Dear colleague,

The random-acceptor decay law lets an acceptor sit at any distance from the emitting centre, down to zero. Two centres cannot share one position, so I have dropped that assumption and worked out what changes in your fits. The example is a model amorphous silicon nitride film in which emitting centres lose their excitation by exchange to quenching defects.

**Where the assumption enters**

A short pulse excites dilute donors at $t=0$. Each has intrinsic lifetime $\tau$ and transfers at rate $w(R)$ to an acceptor at distance $R$. Acceptors are fixed, independent and uniformly distributed with density $c$. Back-transfer and donor–donor migration are excluded.

One acceptor in a large volume $V$ leaves the donor excited with mean probability $1-V^{-1}\int(1-e^{-wt})\,d^3R$. For $N=cV$ acceptors, the $N$th power tends to an exponential as $V\to\infty$. With $I(0)=1$,

$$I(t)=e^{-t/\tau-A(t)},\qquad A(t)=4\pi c\int_a^\infty\left(1-e^{-w(R)t}\right)R^2\,dR .$$

The assumption is the lower limit: the standard law sets $a=0$. Call that exponent $A_0$, and let $c_0=3/(4\pi R_0^3)$, where $w(R_0)=1/\tau$.

For $w=(1/\tau)(R_0/R)^s$ with $s>3$, integrating by parts and using $k=wt$ as the variable gives

$$A_0=\frac{c}{c_0}\left(\frac t\tau\right)^{3/s}\int_0^\infty k^{-3/s}e^{-k}\,dk=\Gamma\!\left(1-\frac3s\right)\frac{c}{c_0}\left(\frac t\tau\right)^{3/s}.$$

This is the Inokuti–Hirayama form, with Förster's $\sqrt t$ at $s=6$.

For exchange, take $w=(1/\tau)\,e^{2(R_0-R)/L}$ and define $\gamma=2R_0/L$ and $z=e^{\gamma}t/\tau$. Now $R/R_0=\gamma^{-1}\ln(z/k)$, and the same steps give

$$A_0=\frac{c}{c_0}\,\frac{g(z)}{\gamma^3},\qquad g(z)=\int_0^z\ln^3(z/k)\,e^{-k}\,dk .$$

For $z\gg1$ the upper limit may be moved to infinity, which changes $g$ by less than $6e^{-z}/z^3$. With $\ell=\ln z+\gamma_E$, where $\gamma_E$ is Euler's constant,

$$g(z)\simeq \ell^3+\frac{\pi^2}{2}\,\ell+2\zeta(3).$$

The leading term is the $(\ln t)^3$ exponent of exchange transfer.

**The first correction**

Now forbid acceptors closer than $a$ and keep the density $c$ outside. Then $A=A_0-\delta$, with

$$\delta(t)=4\pi c\int_0^a\left(1-e^{-w(R)t}\right)R^2\,dR .$$

Both rates decrease with distance, so $w(R)\ge w(a)$ throughout the core. Hence

$$\delta_\infty\left(1-e^{-w(a)t}\right)\le\delta(t)\le\delta_\infty,\qquad \delta_\infty=\frac{4\pi a^3c}{3}=\frac{c}{c_0}\left(\frac a{R_0}\right)^3 .$$

Once $w(a)t\gg1$, the correction is a constant: the mean number of acceptors that the standard law had placed inside the core. The corrected decay is

$$I(t)\simeq e^{\delta_\infty}\,e^{-t/\tau-A_0(t)} .$$

The core therefore multiplies the later signal by a fixed factor and leaves its time dependence alone. The factor builds up from 1, because $\delta(0)=0$.

Suppose you fix the amplitude at 1 and extract $c$ from the signal at one delay, with $\tau$, $R_0$ and $L$ known. The standard law then returns $c(1-\varepsilon)$, where for exchange

$$\varepsilon=\frac{\delta}{A_0}\simeq\frac{(2a/L)^3}{g(z)} .$$

The concentration cancels. Since $g$ grows with $z$, the bias shrinks at later delays.

**How large it is in the film**

I assume $R_0$ = 1.5 nm, $L$ = 0.2 nm, a closest approach $a$ = 0.4 nm and a defect density $c$ = 10²⁰ cm$^{-3}$. These are parameters of the model film. They give $\gamma$ = 15.0, $c/c_0$ = 1.41 and $\delta_\infty$ = 0.0268, so the later signal is raised by 2.7 %.

The table uses the full integral for $\delta$ and the large-$z$ form for $A_0$.

| $t/\tau$ | $w(a)t$ | $A_0$ | $\delta$ | $\varepsilon$ (%) |
|---|---|---|---|---|
| 0.0001 | 5.99 | 0.122 | 0.0268 | 21.9 |
| 0.01 | 599 | 0.577 | 0.0268 | 4.65 |
| 1 | 5.99 × 10⁴ | 1.62 | 0.0268 | 1.66 |

The shift $\delta$ is nearly the same in all three rows, while $A_0$ grows. A density taken from the first delay is thus low by 22 %, and one taken at $t=\tau$ by 1.7 %.

The correction becomes constant once $w(a)t\gg1$, and the figure shows this step by plotting the full integrals for $\delta$ and $A_0$ against delay, with $R_0$ = 1.5 nm, $L$ = 0.2 nm, $a$ = 0.4 nm and $c$ = 10²⁰ cm$^{-3}$ held fixed. Beyond the vertical line $\delta$ levels off at $\delta_\infty$, while $A_0$ keeps growing. On the logarithmic scale, the widening gap between the curves is the falling bias $\varepsilon=\delta/A_0$.

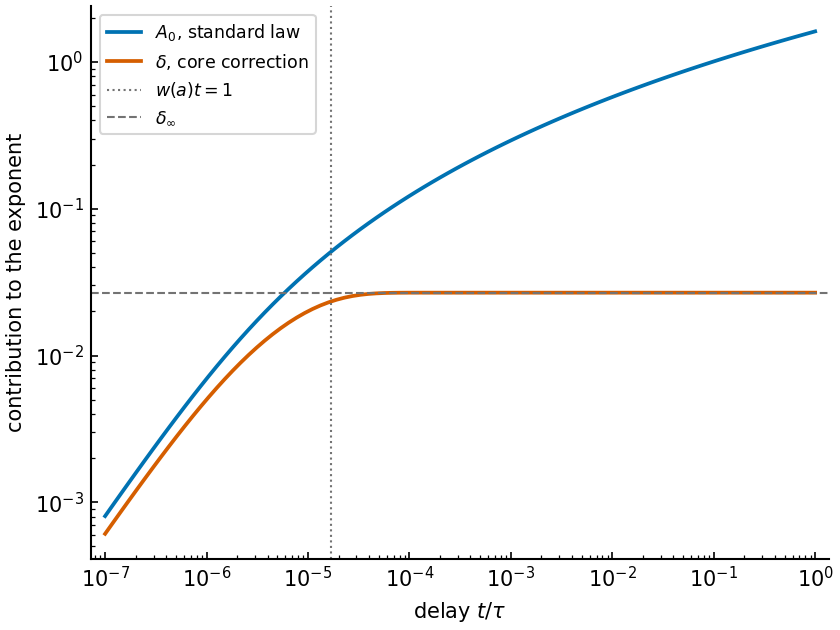

For your fits in this model, restrict the data to $w(a)t\gg1$ and let the amplitude float. The factor $e^{\delta_\infty}$ then goes into the amplitude, and the density follows from the time dependence without this bias. If the amplitude must stay fixed, add $\delta_\infty$ to the measured $-\ln I-t/\tau$ before comparing it with $A_0$. The price is a value for $a$, which enters as its cube: doubling it multiplies $\delta_\infty$ by eight.